# Zone folding and the band gap of carbon nanotubes

## 1. Premises and conventions

The flat graphene sheet has primitive vectors at an angle of 60°,

$$\mathbf a_1=a\left(\tfrac{\sqrt3}{2},\tfrac12\right),\qquad \mathbf a_2=a\left(\tfrac{\sqrt3}{2},-\tfrac12\right),\qquad a=\sqrt3\,a_{cc},$$

where $a_{cc}$ is the bond length. The reciprocal vectors obey $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$, so that

$$\mathbf b_1=\frac{2\pi}{a}\left(\tfrac1{\sqrt3},1\right),\qquad \mathbf b_2=\frac{2\pi}{a}\left(\tfrac1{\sqrt3},-1\right).$$

Each cell $\mathbf R$ holds an atom A at $\mathbf R$ and an atom B at $\mathbf R+(\mathbf a_1+\mathbf a_2)/3$. The electronic model rests on four premises.

1. Each atom carries one $\pi$ orbital. The orbitals are orthonormal and have the same on-site energy, which is set to zero.
2. Nearest neighbours are coupled by the matrix element $-t$ with $t>0$. All other couplings vanish.
3. There is one electron per atom, the levels are spin degenerate, and electrons do not interact.
4. Rolling the sheet into a tube identifies the points $\mathbf r$ and $\mathbf r+\mathbf C$, where $\mathbf C=n\mathbf a_1+m\mathbf a_2$ with integers $n\ge m\ge0$, $n>0$. In Sections 2 to 6 rolling leaves every coupling unchanged. Section 7 drops this last condition for zigzag tubes.

The tube diameter $d$ is defined by $|\mathbf C|=\pi d$. Since $\mathbf a_1\cdot\mathbf a_2=a^2/2$,

$$d=\frac{|\mathbf C|}{\pi}=\frac{a}{\pi}\sqrt{n^2+nm+m^2}. \tag{1}$$

A tube is called metallic when its filled and empty levels touch.

## 2. The bands of the sheet

Take the Bloch sums $|\mathbf k,X\rangle=N_c^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R,X\rangle$ for $X=$ A, B, with $N_c$ the number of cells. The three neighbours of the A atom in cell $\mathbf R$ are the B atoms in the cells $\mathbf R$, $\mathbf R-\mathbf a_1$ and $\mathbf R-\mathbf a_2$. Therefore

$$H(\mathbf k)=-t\begin{pmatrix}0&f\\ f^*&0\end{pmatrix},\qquad f(\mathbf k)=1+e^{-i\theta_1}+e^{-i\theta_2},\qquad \theta_j=\mathbf k\cdot\mathbf a_j. \tag{2}$$

The eigenvalues are $E_\pm=\pm t|f(\mathbf k)|$. There are two atoms and hence two electrons per cell, so the lower band is filled and the upper one is empty.

The bands touch where $f=0$. The imaginary part of this condition gives $\sin\theta_2=-\sin\theta_1$, hence $\cos\theta_2=\pm\cos\theta_1$. The real part requires $\cos\theta_1+\cos\theta_2=-1$, which excludes the minus sign and leaves $\cos\theta_1=\cos\theta_2=-\tfrac12$. Modulo $2\pi$ the solutions are $(\theta_1,\theta_2)=\pm(2\pi/3,-2\pi/3)$. They belong to the points

$$\mathbf K=\frac{\mathbf b_1-\mathbf b_2}{3}=\left(0,\frac{4\pi}{3a}\right),\qquad \mathbf K'=-\mathbf K, \tag{3}$$

and to their translates by reciprocal lattice vectors.

## 3. Expansion about K

Put $\mathbf k=\mathbf K+\mathbf q$, $u=\mathbf q\cdot\mathbf a_1$, $v=\mathbf q\cdot\mathbf a_2$ and $\omega=e^{2\pi i/3}$. Then $f=1+\omega^*e^{-iu}+\omega e^{-iv}$. Because $1+\omega+\omega^*=0$, the expansion begins with the linear term

$$f_1=-i(\omega^*u+\omega v).$$

Its squared modulus contains the cross term $2uv\,\mathrm{Re}(\omega^{*2})=-uv$, so that

$$|f_1|^2=u^2+v^2-uv.$$

In components, $u^2+v^2=a^2(\tfrac32q_x^2+\tfrac12q_y^2)$ and $uv=a^2(\tfrac34q_x^2-\tfrac14q_y^2)$. The difference is $\tfrac34a^2q^2$, with $q=|\mathbf q|$, and therefore

$$|f_1|=\frac{\sqrt3}{2}\,aq=\frac32\,a_{cc}q\equiv\sigma. \tag{4}$$

To first order the bands are isotropic cones, $E_\pm=\pm\tfrac32ta_{cc}q$.

The remainder can be bounded. For real $u$ one has $|e^{-iu}-1+iu|\le u^2/2$. Hence

$$|f-f_1|\le\frac{u^2+v^2}{2}\le\frac34a^2q^2=\frac94a_{cc}^2q^2=\sigma^2,$$

and the triangle inequality gives

$$\sigma-\sigma^2\le|f(\mathbf K+\mathbf q)|\le\sigma+\sigma^2. \tag{5}$$

Since $f(-\mathbf k)=f(\mathbf k)^*$, the same bounds hold about $\mathbf K'$.

## 4. Allowed wavevectors of the tube

A wavefunction on the tube, written on the unrolled sheet, repeats under translation by $\mathbf C$. Conversely, every sheet function with this period defines a function on the tube. The couplings are those of the sheet, so the tube Hamiltonian is the sheet Hamiltonian restricted to such functions. It commutes with all lattice translations, and its eigenstates can be chosen as Bloch states. A Bloch state acquires the factor $e^{i\mathbf k\cdot\mathbf C}$ under the translation by $\mathbf C$, and periodicity sets this factor to one:

$$\mathbf k\cdot\mathbf C=2\pi\mu,\qquad \mu\ \text{integer}. \tag{6}$$

For each $\mu$ this is a straight line perpendicular to $\mathbf C$. The component of $\mathbf k$ along $\mathbf C$ is $2\pi\mu/|\mathbf C|=2\mu/d$, so neighbouring lines are $2/d$ apart.

**Folding into the tube's Brillouin zone.** The shortest lattice vector $\mathbf T=t_1\mathbf a_1+t_2\mathbf a_2$ perpendicular to $\mathbf C$ is the period along the axis. The condition $\mathbf T\cdot\mathbf C=0$ reads $t_1(2n+m)+t_2(2m+n)=0$. With $g$ the greatest common divisor of $2n+m$ and $2m+n$, its shortest solution is, up to sign,

$$t_1=\frac{2m+n}{g},\qquad t_2=-\frac{2n+m}{g}.$$

The rectangle spanned by $\mathbf C$ and $\mathbf T$ is the supercell that becomes the unit cell of the tube. It contains

$$N=|nt_2-mt_1|=\frac{2(n^2+nm+m^2)}{g} \tag{7}$$

graphene cells. Let $k$ be the wavevector component along $\mathbf T$, and $T=|\mathbf T|$. A reciprocal vector $g_1\mathbf b_1+g_2\mathbf b_2$ shifts $\mu$ by $g_1n+g_2m$ and $kT/2\pi$ by $g_1t_1+g_2t_2$. These pairs of integer shifts form a lattice of determinant $N$ in absolute value. At a given $k$ modulo $2\pi/T$ there are thus $N$ inequivalent allowed wavevectors.

They can be labelled $\mu=0,\dots,N-1$ at the same $k$. Indeed, a reciprocal vector that leaves $k$ unchanged has $(g_1,g_2)$ proportional to $(t_2,-t_1)$. Since $t_1$ and $t_2$ are coprime, it shifts $\mu$ by a multiple of $N$. Each wavevector supplies two bands, which gives $2N$ bands for the $2N$ atoms of the tube cell.

## 5. When a line passes through K

From (3) and $\mathbf C=n\mathbf a_1+m\mathbf a_2$,

$$\mathbf K\cdot\mathbf C=\frac{2\pi}{3}(n-m). \tag{8}$$

Comparison with (6) shows that $\mathbf K$ is allowed if and only if $(n-m)/3$ is an integer. Choosing another representative of $\mathbf K$ adds $2\pi(g_1n+g_2m)$ to (8) and does not change the condition. For $\mathbf K'$ the right-hand side changes sign, and the condition is again the same. Hence:

- If $n-m$ is divisible by 3, lines pass through $\mathbf K$ and $\mathbf K'$, and the filled and empty levels touch at $E=0$.
- If $n-m$ is not divisible by 3, no allowed wavevector is a zero of $f$. The allowed set is closed and periodic, so the continuous function $|f|$ attains a positive minimum on it, and the tube has a gap.

For $n=m$ the first case applies. For a zigzag tube $(n,0)$ it applies when $n$ is a multiple of 3.

## 6. The gap when no line passes through K

The distance from $\mathbf K$ to the line $\mu$ is

$$\frac{|\mathbf K\cdot\mathbf C-2\pi\mu|}{|\mathbf C|}=\frac{2}{d}\left|\frac{n-m}{3}-\mu\right|.$$

If $n-m$ leaves a remainder of 1 or 2 on division by 3, the nearest integer $\mu$ differs from $(n-m)/3$ by $1/3$. The smallest distance is therefore

$$q_0=\frac{2}{3d},\qquad \sigma_0=\frac32a_{cc}q_0=\frac{a_{cc}}{d}. \tag{9}$$

The spectrum is symmetric about zero and its lower half is filled, so $E_g=2t\min|f|$ over the allowed lines. This minimum is bounded from both sides.

*Upper bound.* The foot of the perpendicular from $\mathbf K$ to the nearest line is an allowed wavevector with $\sigma=\sigma_0$. By (5), $\min|f|\le\sigma_0+\sigma_0^2$.

*Lower bound.* Consider first the allowed wavevectors with $\sigma<\tfrac12$, measured from the nearest zero of $f$. They have $\sigma\ge\sigma_0$, and $\sigma-\sigma^2$ increases on this interval, so (5) gives $|f|\ge\sigma_0-\sigma_0^2$. Outside these discs $|f|$ is continuous, periodic and free of zeros. It therefore has a positive lower bound $f_{\min}$ there, which belongs to the sheet and does not depend on the tube. Once $d$ is so large that $\sigma_0<\tfrac12$ and $\sigma_0-\sigma_0^2\le f_{\min}$, the bound $|f|\ge\sigma_0-\sigma_0^2$ holds on all lines.

Together,

$$\left|E_g-\frac{2ta_{cc}}{d}\right|\le2t\left(\frac{a_{cc}}{d}\right)^2, \tag{10}$$

and the zone-folding gap to leading order in $a_{cc}/d$ is

$$\boxed{E_g=\frac{2ta_{cc}}{d}\qquad(n-m\ \text{not divisible by }3)} \tag{11}$$

To this order the gap depends on $n$ and $m$ through the diameter alone.

## 7. Zigzag tubes with curvature

**Subbands with two couplings.** For $\mathbf C=n\mathbf a_1$ the axial period is $\mathbf T=\mathbf a_1-2\mathbf a_2$, with $T=\sqrt3a=3a_{cc}$. Of the three bonds leaving an A atom, the one to the B atom in cell $\mathbf R-\mathbf a_2$ is the vector $(\mathbf a_1-2\mathbf a_2)/3=\mathbf T/3$ and lies along the axis. The other two have circumferential components $\pm a/2$ and equal axial components of magnitude $a_{cc}/2$.

On a cylinder these two slanted bonds are mirror images and share one coupling $-t_s$. The axial bond has a coupling $-t_a$. Let $t_a,t_s>0$. The translations by $\mathbf a_1$ and $\mathbf a_2$ become a rotation and a screw motion of the cylinder. Both map the tube onto itself, so the labels $\theta_1$ and $\theta_2$ remain valid, and $tf$ is replaced by

$$F=t_s(1+e^{-i\theta_1})+t_ae^{-i\theta_2}.$$

Equation (6) gives $\theta_1=2\pi\mu/n$. Write $1+e^{-i\theta_1}=2c_\mu e^{-i\theta_1/2}$ with $c_\mu=\cos(\pi\mu/n)$. From $kT=\theta_1-2\theta_2$ it follows that $\theta_2-\theta_1/2=-kT/2$, and

$$E^2=|F|^2=t_a^2+4t_at_sc_\mu\cos\frac{kT}{2}+4t_s^2c_\mu^2. \tag{12}$$

As $k$ varies, the smallest value is reached when $c_\mu\cos(kT/2)=-|c_\mu|$. The separation of the two subbands of index $\mu$ is then

$$\Delta_\mu=2\,\bigl|t_a-2t_s|c_\mu|\bigr|. \tag{13}$$

For equal couplings and $n$ divisible by 3, the indices with $|c_\mu|=\tfrac12$ give $\Delta_\mu=0$, in agreement with Section 5. With unequal couplings the same indices give

$$\Delta=2|t_a-t_s|. \tag{14}$$

For $c_\mu=-\tfrac12$, (12) becomes

$$E^2=(t_a-t_s)^2+4t_at_s\sin^2\frac{3a_{cc}k}{4}. \tag{15}$$

The touching point at $k=0$ has turned into a gap.

**The couplings on a cylinder.** Let each atom carry a $p$ orbital along the outward radial unit vector $\hat{\mathbf n}$, and let these orbitals again be orthonormal with equal on-site energies. Let $\hat{\mathbf e}$ be the unit vector along a bond. The two-centre form of the coupling is

$$V_\sigma(\hat{\mathbf n}_1\cdot\hat{\mathbf e})(\hat{\mathbf n}_2\cdot\hat{\mathbf e})+V_\pi\left[\hat{\mathbf n}_1\cdot\hat{\mathbf n}_2-(\hat{\mathbf n}_1\cdot\hat{\mathbf e})(\hat{\mathbf n}_2\cdot\hat{\mathbf e})\right].$$

Here $V_\pi=-t$ is the value for parallel orbitals perpendicular to the bond, and $V_\sigma>0$ is the value for orbitals pointing in the same direction along the bond. Both constants are taken to be the same for all three bonds. Rolling preserves arc lengths and axial positions.

For the axial bond $\hat{\mathbf n}_1=\hat{\mathbf n}_2$ is perpendicular to $\hat{\mathbf e}$, so $t_a=t$.

A slanted bond spans the angle $\varphi=(a/2)/(d/2)=a/d=\pi/n$. With $\rho=d/2$, the bond vector is $\rho(\hat{\mathbf n}_2-\hat{\mathbf n}_1)$ plus an axial part of length $a_{cc}/2$. Its projections on $\hat{\mathbf n}_1$ and $\hat{\mathbf n}_2$ are $-\rho(1-\cos\varphi)$ and $+\rho(1-\cos\varphi)$, and its squared length is $2\rho^2(1-\cos\varphi)+a_{cc}^2/4$. Since $\rho\varphi=a/2=\sqrt3a_{cc}/2$, the product of the two direction cosines is $-\gamma$ with

$$\gamma=\frac{\rho^2(1-\cos\varphi)^2}{2\rho^2(1-\cos\varphi)+a_{cc}^2/4}=\frac{3(1-\cos\varphi)^2}{6(1-\cos\varphi)+\varphi^2}. \tag{16}$$

Inserting this in the two-centre form and changing the overall sign gives

$$t_s=t\cos\varphi+(t+V_\sigma)\gamma. \tag{17}$$

For small $\varphi$, $1-\cos\varphi\to\varphi^2/2$ and $\gamma\to3\varphi^2/16$. Hence $t_a-t_s\to\varphi^2(5t-3V_\sigma)/16$. With $\varphi=\sqrt3a_{cc}/d$, the leading term of (14) is

$$\Delta\simeq\frac{\varphi^2}{8}|5t-3V_\sigma|=\frac{3a_{cc}^2}{8d^2}|5t-3V_\sigma|. \tag{18}$$

For fixed $t$ and $V_\sigma$ with $3V_\sigma\ne5t$, the curvature gap falls as $1/d^2$, whereas the folding gap (11) falls as $1/d$. The leading curvature term vanishes when $3V_\sigma=5t$, because the misalignment of the orbitals and their $\sigma$ overlap then compensate.

## 8. Numerical illustration: the (9,0) tube

The model tube has an assumed bond length $a_{cc}=$ 0.14 nm and assumed couplings $t=$ 3 eV and $V_\sigma=$ 6 eV. The energies below are results of this model.

**Folding.** Equation (1) gives $d=$ 0.695 nm, and neighbouring lines are $2/d=$ 2.88 nm⁻¹ apart. Here $n-m=9$ is divisible by 3, and (8) places $\mathbf K$ on the line $\mu=3$. The greatest common divisor of 18 and 9 is 9, so (7) gives $N=18$ and a tube cell of 36 atoms. In the reduced labelling $c_\mu=-\tfrac12$ for $\mu=6$ and $\mu=12$. With equal couplings these two pairs of subbands touch at $k=0$, and the folding gap is zero.

**Curvature.** The slanted bonds span $\varphi=\pi/9$, that is 20.0°. Equation (16) gives $\gamma=$ 0.0226, and (17) gives $t_s=$ 3.022 eV, compared with $t_a=$ 3 eV. From (14),

$$\Delta=2|t_a-t_s|= 44.2\ \text{meV}.$$

The leading term (18) gives 45.7 meV. The next pair of subband edges, with $|c_\mu|=\cos(2\pi/9)$, is separated by 3.26 eV according to (13). The smallest gap of the tube is therefore the curvature gap of 44.2 meV, at the point where folding alone makes the bands touch.

The crossing at $k=0$ opens into a gap once curvature makes the couplings unequal, while farther from $k=0$ the subbands with and without curvature draw together. The curves show (15) for the (9,0) tube with $a_{cc}=$ 0.14 nm, $t=$ 3 eV and $V_\sigma=$ 6 eV, and for comparison the same subbands with $t_a=t_s=t$, which is folding alone.

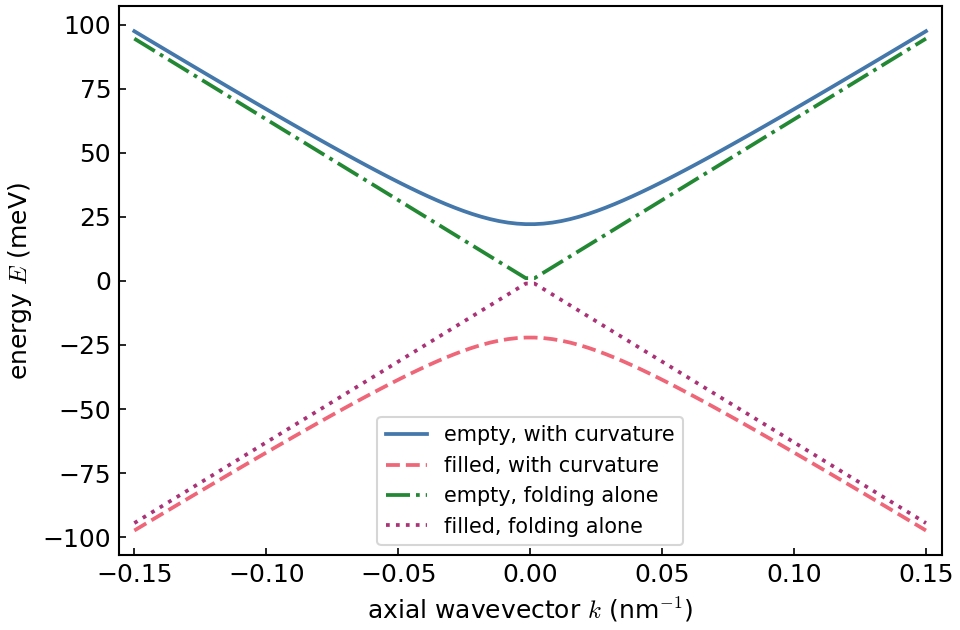

